\section*{At which tilt does the polarisation step of a semipolar InGaN well change sign?}

\textbf{Question.} I am modelling an InGaN quantum well grown on semipolar $(20\bar{2}1)$ GaN. The well is coherent with the barrier, and I give it the same strain in both in-plane directions. I treat its elasticity as isotropic, but I keep the full piezoelectric tensor of wurtzite.

How does the normal component of the polarisation step depend on the angle between the growth direction and the $c$ axis? Under what condition is there a semipolar angle where it vanishes, and on which side of that angle does my plane lie? I would like to see every step, including where the shear coefficient $e_{15}$ enters.

\bigskip
\textbf{Answer.} Let $\theta$ be the angle between the growth normal and the $c$ axis, $\eta$ the in-plane strain and $\nu$ Poisson's ratio. With $r=2\nu/(1-\nu)$ the normal polarisation step is
\begin{equation}
\Delta P_n=\cos\theta\,\Bigl\{\Delta P_{\rm sp}+\eta\bigl[2e_{31}+e_{33}-(1+r)\bigl((e_{31}+2e_{15})\sin^2\theta+e_{33}\cos^2\theta\bigr)\bigr]\Bigr\}.
\label{main}
\end{equation}
The factor $\cos\theta$ gives a zero at $\theta=\pi/2$, the nonpolar orientation. A second zero lies at a semipolar angle exactly when the brace has opposite signs at $\theta=0$ and $\theta=\pi/2$. The derivation follows, and then a model well on your plane.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The crystal axes are $x,y,z$, with $z$ along the positive $c$ axis. The unit growth normal $\mathbf n$ points from the lower barrier into the well, and $0\le\theta\le\pi/2$.
\item The barrier is unstrained. Its polarisation is its spontaneous polarisation, directed along $z$.
\item In the growth frame $x',y',z'$, with $z'$ along $\mathbf n$, the well has $\eta_{x'x'}=\eta_{y'y'}=\eta$ and $\eta_{x'y'}=0$. Positive $\eta$ means tension. Strain is measured from the relaxed well crystal, whose axes are parallel to those of the barrier.
\item The well is linearly elastic and isotropic, with Lam\'e constants $\lambda$ and $\mu$, and $-1<\nu<1/2$. The elastic traction on planes normal to $\mathbf n$ is zero. The stress produced by the electric field is left out of this condition.
\item Polarisation is linear in strain. The coefficients $e_{ij}$ are derivatives of the polarisation components at fixed crystal axes, at zero electric field. They have the symmetry of the wurtzite point group.
\item $\Delta P_{\rm sp}$ is the $z$ component of spontaneous polarisation in the well minus that in the barrier.
\end{itemize}

The strain components are tensor components, so an engineering shear strain is twice the corresponding $\eta_{ij}$. This convention fixes the factor 2 in front of $e_{15}$.

\subsection*{2. The strain normal to the well}

The isotropic stress-strain law is $\sigma_{ij}=\lambda\,\delta_{ij}\sum_k\eta_{kk}+2\mu\,\eta_{ij}$. The shear tractions are $\sigma_{x'z'}=2\mu\eta_{x'z'}$ and $\sigma_{y'z'}=2\mu\eta_{y'z'}$. Both vanish and $\mu>0$, so both shear strains are zero in the growth frame.

The normal traction gives
\begin{equation}
0=\sigma_{z'z'}=\lambda(2\eta+\eta_{z'z'})+2\mu\,\eta_{z'z'},
\qquad
\eta_{z'z'}=-\frac{2\lambda}{\lambda+2\mu}\,\eta .
\end{equation}
Since $\lambda/(2\mu)=\nu/(1-2\nu)$, the quotient is
\begin{equation}
\frac{2\lambda}{\lambda+2\mu}
=\frac{2\nu/(1-2\nu)}{\nu/(1-2\nu)+1}
=\frac{2\nu}{1-\nu}=r .
\end{equation}
Thus $\eta_{z'z'}=-r\eta$. The combination needed below is
\begin{equation}
1+r=\frac{1+\nu}{1-\nu},
\end{equation}
which is positive in the stated range of $\nu$.

\subsection*{3. The same strain in crystal axes}

In the growth frame the strain matrix is diagonal with entries $\eta,\eta,-r\eta$. It equals $\eta$ times the identity, minus $(1+r)\eta$ times the matrix whose one nonzero entry is the $z'z'$ entry. That second matrix represents $\mathbf n\mathbf n^{T}$. Hence, in any orthonormal frame,
\begin{equation}
\eta_{ij}=\eta\,\bigl[\delta_{ij}-(1+r)\,n_i n_j\bigr].
\label{strain}
\end{equation}

Choose $x$ along the projection of $\mathbf n$ onto the basal plane, so that $\mathbf n=(\sin\theta,0,\cos\theta)$. Equation \eqref{strain} then gives
\begin{align}
\eta_{xx}&=\eta\,[1-(1+r)\sin^2\theta],\\
\eta_{yy}&=\eta,\\
\eta_{zz}&=\eta\,[1-(1+r)\cos^2\theta],\\
\eta_{xz}&=-\eta\,(1+r)\sin\theta\cos\theta,
\end{align}
and $\eta_{xy}=\eta_{yz}=0$.

A shear strain has appeared in crystal axes although there is none in the growth frame. It comes from the difference between the in-plane strain $\eta$ and the normal strain $-r\eta$. It vanishes when $\mathbf n$ is parallel or perpendicular to the $c$ axis.

\subsection*{4. The piezoelectric polarisation}

For the wurtzite point group the linear law reads
\begin{align}
P_x&=2e_{15}\,\eta_{xz},\\
P_y&=2e_{15}\,\eta_{yz},\\
P_z&=e_{31}(\eta_{xx}+\eta_{yy})+e_{33}\,\eta_{zz}.
\end{align}
These equations keep their form under any rotation about $z$: the pair $(\eta_{xz},\eta_{yz})$ turns like a vector, and $\eta_{xx}+\eta_{yy}$ is unchanged. The choice of $x$ in the previous section therefore loses no generality.

Insert the strains:
\begin{align}
P_x&=-2e_{15}\,\eta\,(1+r)\sin\theta\cos\theta,\\
P_z&=\eta\,\bigl[2e_{31}+e_{33}-(1+r)(e_{31}\sin^2\theta+e_{33}\cos^2\theta)\bigr].
\end{align}
The normal component is $P_x\sin\theta+P_z\cos\theta$. The first term carries $\sin^2\theta\cos\theta$, so $\cos\theta$ can be taken out of the whole sum:
\begin{equation}
P_n^{\rm pz}=\eta\cos\theta\,\bigl[2e_{31}+e_{33}-(1+r)\bigl((e_{31}+2e_{15})\sin^2\theta+e_{33}\cos^2\theta\bigr)\bigr].
\end{equation}
The spontaneous polarisations lie along $z$, and their difference contributes $\Delta P_{\rm sp}\cos\theta$ to the normal component. The sum is equation \eqref{main}.

The two ends of the angular range check it. At $\theta=0$ the step is $\Delta P_{\rm sp}+\eta(2e_{31}-re_{33})$, which also follows directly from the strains $\eta,\eta,-r\eta$ along the crystal axes. At $\theta=\pi/2$ the $z$ component lies in the plane of the well and the shear strain is zero, so no normal component is left.

\subsection*{5. The crossover angle}

Replace $\cos^2\theta$ by $1-\sin^2\theta$ in the brace of \eqref{main} and call the brace $B(\theta)$. With
\begin{equation}
g=e_{31}+2e_{15}-e_{33}
\end{equation}
it becomes
\begin{equation}
B(\theta)=\Delta P_{\rm sp}+\eta\,(2e_{31}-re_{33})-(1+r)\,\eta\,g\,\sin^2\theta .
\label{brace}
\end{equation}
This is linear in $\sin^2\theta$. Its end values are
\begin{align}
B(0)&=\Delta P_{\rm sp}+\eta\,(2e_{31}-re_{33}),\\
B(\pi/2)&=\Delta P_{\rm sp}+\eta\,\bigl[(1-r)e_{31}+e_{33}-2(1+r)e_{15}\bigr].
\end{align}

Suppose that $B$ is not zero for every angle. A linear function has a zero strictly inside an interval exactly when its end values have opposite signs. The condition for a semipolar crossover is therefore
\begin{equation}
B(0)\,B(\pi/2)<0 .
\label{condition}
\end{equation}
It implies $\eta g\neq0$, because otherwise the two end values would be equal. Solving $B(\theta_c)=0$ gives
\begin{equation}
\sin^2\theta_c=q,\qquad
q=\frac{\Delta P_{\rm sp}/\eta+2e_{31}-re_{33}}{(1+r)(e_{31}+2e_{15}-e_{33})},
\qquad 0<q<1 .
\label{angle}
\end{equation}
Since $\sin^2\theta$ increases strictly between $0$ and $\pi/2$, there is one such angle. If $q=0$, the root of the brace sits at the polar orientation. If $q=1$, it coincides with the nonpolar zero. Neither case is a semipolar crossover.

The step can now be written as
\begin{equation}
\Delta P_n=(1+r)\,\eta\,g\,\cos\theta\,(\sin^2\theta_c-\sin^2\theta).
\label{factored}
\end{equation}
Its derivative at the crossover is
\begin{equation}
\left.\frac{d\Delta P_n}{d\theta}\right|_{\theta_c}=-2(1+r)\,\eta\,g\,\sin\theta_c\cos^2\theta_c .
\end{equation}
Under condition \eqref{condition} no factor is zero. The step therefore changes sign at $\theta_c$ and does not merely touch zero.

Equation \eqref{angle} also separates the two sources of polarisation. If $\Delta P_{\rm sp}=0$, the strain cancels and $\theta_c$ depends on $\nu$ and the piezoelectric coefficients alone. Otherwise the spontaneous term shifts $\sin^2\theta_c$ by $\Delta P_{\rm sp}/[(1+r)\eta g]$. Its influence at fixed $\Delta P_{\rm sp}$ is inversely proportional to the strain.

\subsection*{6. How large the reversed step becomes}

Beyond $\theta_c$ the step has the opposite sign to that at $\theta=0$, and it returns to zero at $\theta=\pi/2$. To find its largest magnitude there, set $u=\cos\theta$ and $u_c=\cos\theta_c$, and divide \eqref{factored} by its value at $\theta=0$:
\begin{equation}
\rho(\theta)=\frac{\Delta P_n(\theta)}{\Delta P_n(0)}
=\cos\theta\left(1-\frac{\sin^2\theta}{\sin^2\theta_c}\right)
=\frac{u\,(u^2-u_c^2)}{1-u_c^2}.
\label{ratio}
\end{equation}
For $0<u<u_c$ this ratio is negative, and it is zero at both ends. Its derivative with respect to $u$ is proportional to $3u^2-u_c^2$, which has one zero in the interval. The minimum therefore lies at
\begin{equation}
\cos\theta_m=\frac{\cos\theta_c}{\sqrt3},\qquad
\rho(\theta_m)=-\frac{2\cos^3\theta_c}{3\sqrt3\,\sin^2\theta_c}.
\label{extreme}
\end{equation}

\subsection*{7. From the polarisation step to the field}

At the lower interface the bound charge per area is
\begin{equation}
\sigma_b=-(\mathbf P_{\rm well}-\mathbf P_{\rm barrier})\cdot\mathbf n=-\Delta P_n ,
\end{equation}
and at the upper interface it is $+\Delta P_n$. Take the layers as laterally uniform, the interfaces as free of mobile and fixed charge, and the barrier field as zero. Continuity of the tangential electric field then leaves a well field along $\mathbf n$.

Let the well have an isotropic relative permittivity $\kappa$. Continuity of the normal electric displacement gives
\begin{equation}
\kappa\varepsilon_0E_n+P_{n,\rm well}=P_{n,\rm barrier},
\qquad
E_n=-\frac{\Delta P_n}{\kappa\varepsilon_0}.
\label{field}
\end{equation}
Under these premises the field vanishes and reverses at the same angle as the polarisation step.

\subsection*{8. The tilt of the $(20\bar21)$ plane}

For this calculation use lattice vectors
\begin{equation}
\mathbf a_1=a(1,0,0),\quad
\mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\quad
\mathbf a_3=c(0,0,1).
\end{equation}
In the four-index symbol $(hkil)$ the third index is $i=-(h+k)$, so here $h=2$, $k=0$ and $l=1$. The plane normal is parallel to the reciprocal vector $2\mathbf b_1+\mathbf b_3$, and hence to
\begin{equation}
2\,\mathbf a_2\times\mathbf a_3+\mathbf a_1\times\mathbf a_2 .
\end{equation}
The first term lies in the basal plane and has length $2ac$. The second lies along $z$ and has length $\sqrt3\,a^2/2$. Their ratio is
\begin{equation}
\tan\theta=\frac{4c}{\sqrt3\,a}.
\label{plane}
\end{equation}

\subsection*{9. Numbers for a model InGaN well}

The following parameters are assumed. They define a model well and are not measured properties of InGaN or GaN:
\begin{itemize}
\item the ideal lattice ratio $c/a=\sqrt{8/3}$ for the substrate;
\item an in-plane strain $\eta=-0.02$, which is compressive, and Poisson's ratio $\nu=0.25$;
\item $e_{31}=-0.4$, $e_{33}=0.8$ and $e_{15}=-0.3$, all in $\mathrm{C/m^2}$;
\item a spontaneous step $\Delta P_{\rm sp}=-0.001\ \mathrm{C/m^2}$;
\item a relative permittivity $\kappa=10$.
\end{itemize}
The thickness of the well is set to $3$ nm.

\textbf{Does a crossover exist?} Poisson's ratio gives $r=0.667$. The end values of the brace are
\begin{equation}
B(0)=0.0257\ \mathrm{C/m^2},\qquad
B(\pi/2)=-0.0343\ \mathrm{C/m^2}.
\end{equation}
They have opposite signs, so condition \eqref{condition} holds.

\textbf{Where is it?} Equation \eqref{angle} gives $\sin^2\theta_c=0.428$ and
\begin{equation}
\theta_c=40.8^\circ .
\end{equation}
With $\Delta P_{\rm sp}$ set to zero the angle would be $41.8^\circ$. In this model the spontaneous step lowers the crossover angle.

\textbf{Where is your plane?} Equation \eqref{plane} gives $\theta=75.1^\circ$ for $(20\bar21)$. This is beyond the crossover, so the polarisation step is opposite to that of a $c$-plane well with the same parameters. It is also beyond the angle $\theta_m$ of the strongest reversed step.

Equation \eqref{factored} is plotted against the tilt for the model well, with $\eta=-0.02$, $\nu=0.25$ and the other parameters listed above, and once more with only $e_{15}$ set to zero. The step of the model well changes sign at $\theta_c$, passes its strongest reversal and is already shrinking towards the nonpolar zero at $(20\bar21)$. Without the shear coefficient the crossover lies at a larger tilt, and the reversed step on your plane is weaker.

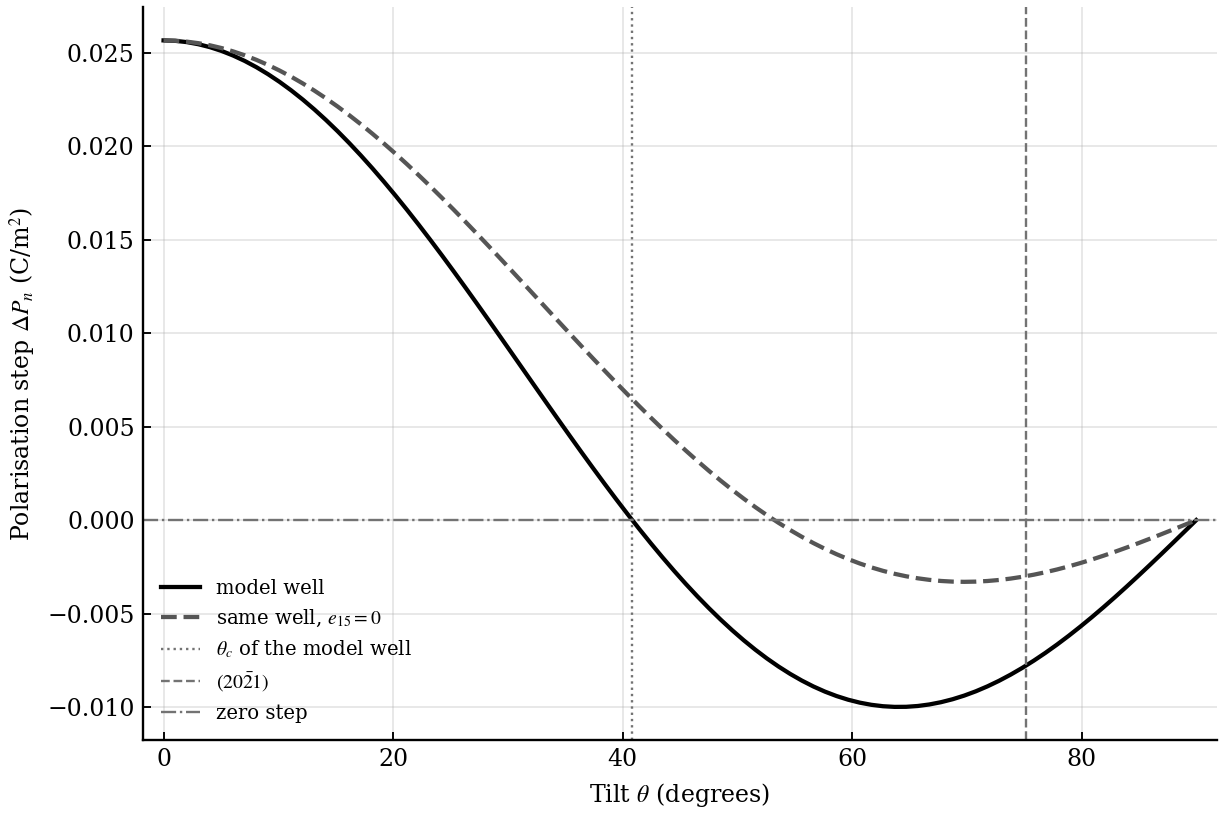

Dividing $\Delta P_n$ by the elementary charge $q_e$ expresses the step as a number of charges per area. Equations \eqref{factored}, \eqref{extreme} and \eqref{field} give:

\begin{center}
\begin{tabular}{lccc}
Orientation & $\theta$ (degrees) & $\Delta P_n/q_e$ ($\mathrm{nm^{-2}}$) & $E_n$ (V/nm)\\
\hline
$c$ plane & $0$ & $0.160$ & $-0.290$\\
crossover & $40.8$ & $0$ & $0$\\
strongest reversal & $64.1$ & $-0.0624$ & $0.113$\\
$(20\bar21)$ & $75.1$ & $-0.0486$ & $0.0880$
\end{tabular}
\end{center}

On $(20\bar21)$ the ratio \eqref{ratio} is $\rho=-0.303$. The lower interface carries positive bound charge, the upper one carries negative bound charge, and the field in the well points along the growth direction. The potential energy of an electron therefore rises along $\mathbf n$, by
\begin{equation}
q_eE_nL=0.264\ \mathrm{eV}
\end{equation}
across the thickness $L$ of the model well.